# Ultrasoft pseudopotentials: covariance under a constant potential shift

**Student:** Suppose I add a real constant $c$ to the effective potential. I expect the Hamiltonian to gain $c$ times the identity. But an ultrasoft calculation solves $H\psi=\varepsilon S\psi$ with $S\neq1$, so that addition cannot be absorbed into $\varepsilon$. Doesn't the band structure then depend on the zero of the potential?

**Lecturer:** It would if $H$ gained $c$ times the identity. The potential enters $H$ in a second place, and the two contributions add up to $cS$. We will derive that from the energy functional and then follow it through to the forces.

## Premises

**Lecturer:** We assume the following.

1. The crystal has a fixed cell of volume $\Omega$ with $N$ valence electrons and $N_{\rm at}$ atoms of one species at positions $\mathbf R_I$. Integrals run over the cell unless marked otherwise, and potentials are potential energies of an electron.
2. The orbitals $\psi_n$ are Bloch functions expanded in a finite set of plane waves that does not depend on the $\mathbf R_I$. The label $n$ covers band and wave vector. The weight $f_n$ includes occupation, spin and Brillouin-zone weight, and $\sum_nf_n=N$.
3. The pseudopotential consists of a local part $v(r)$, real localised projectors $\beta_i$, a real symmetric matrix $D^{(0)}_{ij}$, and real, smooth, localised augmentation functions $Q_{ij}=Q_{ji}$. These data are fixed and move rigidly with the atoms.
4. The Hartree and exchange–correlation energy $E_{\rm Hxc}$ is a functional of the valence density.
5. The overlap operator $S$, defined next, is positive definite in the basis.

Write $\beta_i^I$ for the Bloch sum of $\beta_i(\mathbf r-\mathbf R_I)$ at the orbital's wave vector, and $Q^I_{ij}$ for the periodic sum of $Q_{ij}(\mathbf r-\mathbf R_I)$. The augmentation charges and the overlap operator are

$$q_{ij}=\int Q^I_{ij}(\mathbf r)\,d^3r,\qquad S=1+\sum_{I,ij}q_{ij}\,|\beta_i^I\rangle\langle\beta_j^I| .\tag{1}$$

**Student:** You dropped the index $I$ on $q_{ij}$.

**Lecturer:** The cell integral of a periodic sum equals the integral of one term over all space, and translating the integration variable removes $\mathbf R_I$. So $q_{ij}$ does not depend on where the atom sits. Now define the augmented density operator and the density:

$$\hat\rho(\mathbf r)=|\mathbf r\rangle\langle\mathbf r|+\sum_{I,ij}Q^I_{ij}(\mathbf r)\,|\beta_i^I\rangle\langle\beta_j^I|,\qquad \rho(\mathbf r)=\sum_nf_n\langle\psi_n|\hat\rho(\mathbf r)|\psi_n\rangle .\tag{2}$$

Completeness of the position states and Eq. (1) give

$$\int\hat\rho(\mathbf r)\,d^3r=S .\tag{3}$$

The normalisation $\langle\psi_n|S|\psi_n\rangle=1$ therefore makes $\rho$ integrate to $N$.

## Where the potential enters

**Student:** Those are statements about the density. I still see one place for the potential in $H$.

**Lecturer:** Then vary the energy. With $T$ the kinetic operator, $V_{\rm loc}$ the sum of the atomic local potentials and $E_{\rm ion}$ the ion–ion energy,

$$E=\sum_nf_n\langle\psi_n|H_0|\psi_n\rangle+\int V_{\rm loc}\,\rho\,d^3r+E_{\rm Hxc}[\rho]+E_{\rm ion},\tag{4}$$

$$H_0=T+\sum_{I,ij}D^{(0)}_{ij}\,|\beta_i^I\rangle\langle\beta_j^I| .$$

Define $V_{\rm eff}=V_{\rm loc}+\delta E_{\rm Hxc}/\delta\rho$. The two middle terms of Eq. (4) vary by $\int V_{\rm eff}\,\delta\rho\,d^3r$. At fixed weights, Eq. (2) gives $\delta\rho=\sum_nf_n\langle\delta\psi_n|\hat\rho|\psi_n\rangle+\text{c.c.}$, where c.c. is the complex conjugate. Hence

$$\delta E=\sum_nf_n\langle\delta\psi_n|H|\psi_n\rangle+\text{c.c.},\qquad H=H_0+\int V_{\rm eff}(\mathbf r)\,\hat\rho(\mathbf r)\,d^3r .\tag{5}$$

Insert the two parts of $\hat\rho$. The first gives multiplication by $V_{\rm eff}$. The second has the same projector form as the non-local part of $H_0$ and combines with it:

$$H=T+V_{\rm eff}+\sum_{I,ij}D^I_{ij}\,|\beta_i^I\rangle\langle\beta_j^I|,\qquad D^I_{ij}=D^{(0)}_{ij}+\int V_{\rm eff}\,Q^I_{ij}\,d^3r .\tag{6}$$

The screened coefficients $D^I_{ij}$ are the second place. Making $E$ stationary under the normalisation, with Lagrange multipliers $f_n\varepsilon_n$, gives

$$H|\psi_n\rangle=\varepsilon_nS|\psi_n\rangle .\tag{7}$$

The same equation defines the empty states. Since $H$ is Hermitian and $S$ is positive definite, the eigenvalues are real and the eigenvectors can be chosen $S$-orthonormal.

## The shift

**Lecturer:** Now put $V_{\rm eff}'=V_{\rm eff}+c$, with primes marking shifted quantities. Equations (6) and (1) give

$$D'^{\,I}_{ij}=D^{(0)}_{ij}+\int V_{\rm eff}\,Q^I_{ij}\,d^3r+c\int Q^I_{ij}\,d^3r=D^I_{ij}+c\,q_{ij}.\tag{8}$$

The local term of $H$ gains $c$, and the non-local term gains $c\,q_{ij}$ in each coefficient:

$$H'=H+c\Big(1+\sum_{I,ij}q_{ij}\,|\beta_i^I\rangle\langle\beta_j^I|\Big)=H+cS .\tag{9}$$

The operator $S$ contains no potential and stays as it was. Acting on a solution of Eq. (7),

$$H'|\psi_n\rangle=(\varepsilon_n+c)\,S|\psi_n\rangle .\tag{10}$$

Each eigenvector remains an eigenvector, with the same normalisation, and its eigenvalue rises by $c$.

**Student:** That shows the old solutions survive. Could new ones appear? And does the argument survive the plane-wave cutoff?

**Lecturer:** Apply the same argument to $H'$ with the constant $-c$: each solution of the shifted problem also solves the original one. The eigenspaces therefore coincide, degenerate ones included. As for the cutoff, Eq. (9) is an operator identity, so it holds for the matrix elements between any two plane waves that you retain. We did not expand in $c$ either, so $c$ may have any size.

**Student:** What if I shift the local potential and keep the old $D^I_{ij}$?

**Lecturer:** Then you have the operator $H+c$ of your first question. Differentiate $(H+c)|\psi_n\rangle=\varepsilon_nS|\psi_n\rangle$ with respect to $c$ and multiply by $\langle\psi_n|$. The terms containing the derivative of the orbital cancel by the eigenvalue equation. With the abbreviation

$$P^I_{n,ij}=\langle\psi_n|\beta_i^I\rangle\langle\beta_j^I|\psi_n\rangle$$

and the normalisation $\langle\psi_n|S|\psi_n\rangle=1$, what remains is

$$\frac{d\varepsilon_n}{dc}=\langle\psi_n|\psi_n\rangle=1-\sum_{I,ij}q_{ij}P^I_{n,ij}.\tag{11}$$

The smooth part of the electron's charge feels the constant and the augmented part does not. States with different augmentation charge then move at different rates, so their separation depends on $c$. Equation (8) supplies the missing part.

## The $\mathbf G=0$ convention

**Student:** Why would I add a constant at all? The ions and the electrons fix the potential.

**Lecturer:** They leave its average open. Expand in reciprocal lattice vectors, $V(\mathbf r)=\sum_{\mathbf G}V(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, so that $V(\mathbf 0)$ is the cell average. Split $v(r)$ into a point-charge potential $-Z\kappa/r$ and an integrable remainder. Here $Z$ is the valence charge and $\kappa=e^2/(4\pi\epsilon_0)$ in SI units.

For the point charges and the electrons together, Poisson's equation makes $G^2$ times the potential coefficient proportional to the charge coefficient. In a neutral cell, $N=ZN_{\rm at}$, both sides vanish at $\mathbf G=0$. The equation leaves that average undetermined, and we set it to zero. The remainder has the average

$$\bar v=\frac{N_{\rm at}\,\alpha}{\Omega},\qquad \alpha=\int_{\text{all space}}\Big[v(r)+\frac{Z\kappa}{r}\Big]d^3r .\tag{12}$$

Define convention A by $V_{\rm loc}(\mathbf 0)=0$ and convention B by $V_{\rm loc}(\mathbf 0)=\bar v$. Passing from A to B is a shift with $c=\bar v$. At fixed $\Omega$ this constant does not depend on the atomic positions.

**Student:** That is a shift of $V_{\rm loc}$. You shifted $V_{\rm eff}$, which depends on the density. Self-consistency could undo your result.

**Lecturer:** Let the occupations be a fixed function of $\varepsilon_n-\mu$, with the chemical potential $\mu$ set by $\sum_nf_n=N$. Take a self-consistent solution in convention A and try its density in convention B. The Hartree and exchange–correlation potentials are the same, so $V_{\rm eff}$ differs by $c$. Equation (10) returns the same orbitals with eigenvalues $\varepsilon_n+c$.

The choice $\mu'=\mu+c$ then gives the same weights and the same electron number. Equation (2) returns the density we started with, so that density is self-consistent in B too.

**Student:** And the total energy?

**Lecturer:** With the orbitals and density unchanged, the term of Eq. (4) that changes is the one containing $V_{\rm loc}$:

$$E'=E+c\int\rho\,d^3r=E+cN .\tag{13}$$

If convention A carries the constant $\bar vN$ as a separate term of its energy, the two conventions give the same total.

## Forces

**Student:** The forces worry me more. Since $S$ moves with the atoms, the eigenvalues must appear in the force, and you have just changed all of them.

**Lecturer:** They do appear. Take a self-consistent solution and hold the weights fixed, as for filled bands. Let $\partial_I$ denote the derivative with respect to $\mathbf R_I$ at fixed plane-wave coefficients, and let $\dot\psi_n$ be the derivative of the orbital through those coefficients. Equations (5) and (7) give

$$\frac{dE}{d\mathbf R_I}=\partial_IE+\sum_nf_n\varepsilon_n\big(\langle\dot\psi_n|S|\psi_n\rangle+\text{c.c.}\big).$$

The normalisation holds at each geometry, so its derivative vanishes. Since $q_{ij}$ is independent of position,

$$\langle\dot\psi_n|S|\psi_n\rangle+\text{c.c.}=-\langle\psi_n|\partial_IS|\psi_n\rangle=-\sum_{ij}q_{ij}\,\partial_IP^I_{n,ij}.$$

For the explicit derivative, the kinetic term drops out because the basis does not move. Equations (4) and (2) leave

$$\partial_IE=\partial_IE_{\rm ion}+\int\rho\,\partial_IV_{\rm loc}\,d^3r+\sum_{n,ij}f_nD^{(0)}_{ij}\,\partial_IP^I_{n,ij}+\int V_{\rm eff}\,\partial_I\rho\,d^3r,$$

$$\partial_I\rho=\sum_{n,ij}f_n\big(P^I_{n,ij}\,\partial_IQ^I_{ij}+Q^I_{ij}\,\partial_IP^I_{n,ij}\big).$$

The second part of $\partial_I\rho$, integrated against $V_{\rm eff}$, turns $D^{(0)}_{ij}$ into $D^I_{ij}$ by Eq. (6). The force $\mathbf F_I=-dE/d\mathbf R_I$ is therefore

$$\mathbf F_I=-\partial_IE_{\rm ion}-\int\rho\,\partial_IV_{\rm loc}\,d^3r+\mathbf F_I^{\rm aug}+\mathbf F_I^{\rm nl},\tag{14}$$

with the augmentation and non-local terms

$$\mathbf F_I^{\rm aug}=-\sum_{n,ij}f_nP^I_{n,ij}\int V_{\rm eff}\,\partial_IQ^I_{ij}\,d^3r,\tag{15}$$

$$\mathbf F_I^{\rm nl}=-\sum_{n,ij}f_n\big(D^I_{ij}-\varepsilon_nq_{ij}\big)\,\partial_IP^I_{n,ij}.\tag{16}$$

The eigenvalue appears together with the screened coefficient. By Eqs. (8) and (10),

$$D'^{\,I}_{ij}-\varepsilon_n'q_{ij}=D^I_{ij}+c\,q_{ij}-(\varepsilon_n+c)\,q_{ij}=D^I_{ij}-\varepsilon_nq_{ij}.\tag{17}$$

The weights and orbitals are unchanged, and so is $\partial_IP^I_{n,ij}$. The non-local force is thus invariant, state by state.

**Student:** Equation (15) still contains $V_{\rm eff}$, with no eigenvalue to cancel against.

**Lecturer:** It needs none. Its integral changes by

$$c\int\partial_IQ^I_{ij}\,d^3r=c\,\partial_Iq_{ij}=0,$$

because moving an augmentation function does not change its charge. The first two terms of Eq. (14) are unchanged as well, since $\rho$ is the same and $c$ does not depend on $\mathbf R_I$. Each of the four terms is invariant separately. This agrees with Eq. (13), in which $cN$ has no gradient.

Under our five premises, then, $D^I_{ij}$ gains $c\,q_{ij}$, $H$ gains $cS$, and the eigenvalues and $\mu$ gain $c$. Orbitals, density and eigenvalue differences are unchanged. So are the forces, at fixed cell and weights, for a constant independent of the atomic positions.

## Numbers for a model of bulk Si

**Student:** I would like to see how much goes wrong if I forget Eq. (8).

**Lecturer:** Take a silicon-like model on the diamond lattice, with an assumed cube edge $a$ = 5.4 Å and an assumed valence charge $Z$ = 4. The primitive cell has $\Omega=a^3/4$ and two atoms at $\pm(a/8)(1,1,1)$. Let $v(r)=-Z\kappa\,\mathrm{erf}(r/r_c)/r$, with an assumed radius $r_c$ = 0.6 Å. Integration by parts gives $\int_0^\infty u\,\mathrm{erfc}\,u\,du=\pi^{-1/2}\int_0^\infty u^2e^{-u^2}du=1/4$, so Eq. (12) becomes

$$\alpha=4\pi Z\kappa\int_0^\infty r\,\mathrm{erfc}(r/r_c)\,dr=\pi Z\kappa r_c^2 .$$

This is 65.1 eV Å³, and the two conventions differ by $c=2\alpha/\Omega$ = 3.310 eV.

For the orbitals take the L point, $\mathbf k=\mathbf G_1/2$ with $\mathbf G_1=(2\pi/a)(1,1,1)$, and keep the two plane waves $e^{\pm i\mathbf k\cdot\mathbf r}$. Let $x$ run along $[111]$ and put $K=|\mathbf G_1|=2\pi\sqrt3/a$. The atoms then lie at $Kx_I=\pm\theta$ with $\theta=3\pi/4$. Combine the two waves into

$$\phi_+=\sqrt{2/\Omega}\,\cos(Kx/2),\qquad \phi_-=\sqrt{2/\Omega}\,\sin(Kx/2).$$

Give each atom one spherical projector and one spherical augmentation function, and take $V_{\rm eff}$ even under inversion through the origin. Both atoms then have the same $D$. The functions $\phi_\pm$ have opposite parity, so $H$ and $S$ are diagonal in them.

Let $b$ be the Fourier integral of the projector at wave number $K/2$, divided by $\sqrt\Omega$. The projections of $\phi_+$ and $\phi_-$ on atom $I$ are $\sqrt2\,b\cos(Kx_I/2)$ and $\sqrt2\,b\sin(Kx_I/2)$. Summing their squares over both atoms gives the projector weights $w_\pm$ and the diagonal overlaps $s_\pm$:

$$w_\pm=2b^2(1\pm\cos\theta),\qquad s_\pm=1+q\,w_\pm .$$

Since $\phi_\pm^2=(1\pm\cos Kx)/\Omega$, the local potential contributes $V_0\pm V_1$, where $V_0=V_{\rm eff}(\mathbf 0)$ and $V_1=V_{\rm eff}(\mathbf G_1)$. With $m_e$ the electron mass, the eigenvalues are

$$\varepsilon_\pm=\frac{T_0+V_0\pm V_1+Dw_\pm}{s_\pm},\qquad T_0=\frac{\hbar^2K^2}{8m_e}.\tag{18}$$

The normalised orbitals are $\phi_\pm/\sqrt{s_\pm}$, so the atom at $x_1=\theta/K$ has $P_\pm=b^2(1\pm\cos Kx_1)/s_\pm$. Differentiate with respect to $x_1$ at fixed orbital, which holds the factor $1/s_\pm$ fixed. Equation (16) gives the non-local force on that atom along $[111]$, per unit weight of the state:

$$F^{\rm nl}_\pm=\pm\,(D-\varepsilon_\pm q)\,\frac{b^2K\sin\theta}{s_\pm}.\tag{19}$$

**Student:** You still need a value for $V_0$, and it contains the exchange–correlation average.

**Lecturer:** That average is common to both conventions, and Eq. (9) lets us measure energies from it. Then $V_0=0$ in A and $V_0=c$ in B. Assume the model values $b$ = 0.5, $q$ = 0.3, $V_1$ = 2 eV and, in convention A, $D$ = 4 eV. They give $T_0$ = 3.869 eV, $s_+$ = 1.044 and $s_-$ = 1.256. Evaluating Eqs. (18) and (19) separately for each column gives:

| Quantity | Convention A | Convention B | B with $D$ left at its A value |
|---|---|---|---|
| $V_0$ (eV) | 0 | 3.310 | 3.310 |
| $D$ (eV) | 4.000 | 4.993 | 4.000 |
| $\varepsilon_-$ (eV) | 4.206 | 7.515 | 6.841 |
| $\varepsilon_+$ (eV) | 6.183 | 9.492 | 9.353 |
| $\varepsilon_+-\varepsilon_-$ (eV) | 1.977 | 1.977 | 2.512 |
| $D-\varepsilon_-q$ (eV) | 2.738 | 2.738 | 1.948 |
| $F^{\rm nl}_-$ (eV/Å) | -0.777 | -0.777 | -0.552 |

**Student:** From A to B both levels rise by $c$, and the last three rows agree. In the last column the levels rise by $c/s_\pm$, as Eq. (11) requires, since $\langle\psi_\pm|\psi_\pm\rangle=1/s_\pm$.

**Lecturer:** Yes. Omitting Eq. (8) widens the model's splitting by $c\,(1/s_+-1/s_-)$ = 0.535 eV. That error is 0.48 times the compiled fundamental gap of Si, 1.12 eV at 300 K (Wing 2021). The omission also lowers $D-\varepsilon_-q$ by $cq/s_-$, which reduces the magnitude of the lower state's non-local force by 28.9 percent. Adding $cq$ = 0.993 eV to $D$ removes both errors.

The two levels rise in parallel with unit slope when $D$ follows Eq. (8), but drift apart when $D$ keeps its A value, because their slopes are then $1/s_+$ = 0.958 and $1/s_-$ = 0.796. The curves are Eq. (18) with $V_0=c$, at fixed $b$ = 0.5, $q$ = 0.3 and $V_1$ = 2 eV. Convention A lies at $c=0$, and the vertical line marks convention B at $c$ = 3.310 eV.

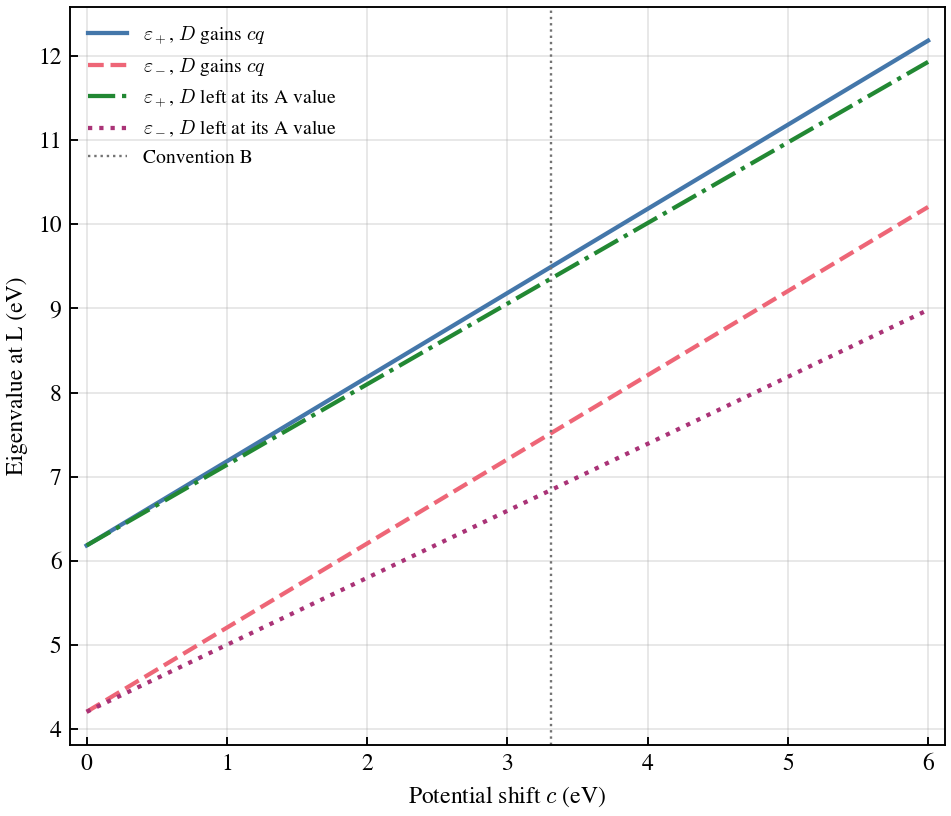

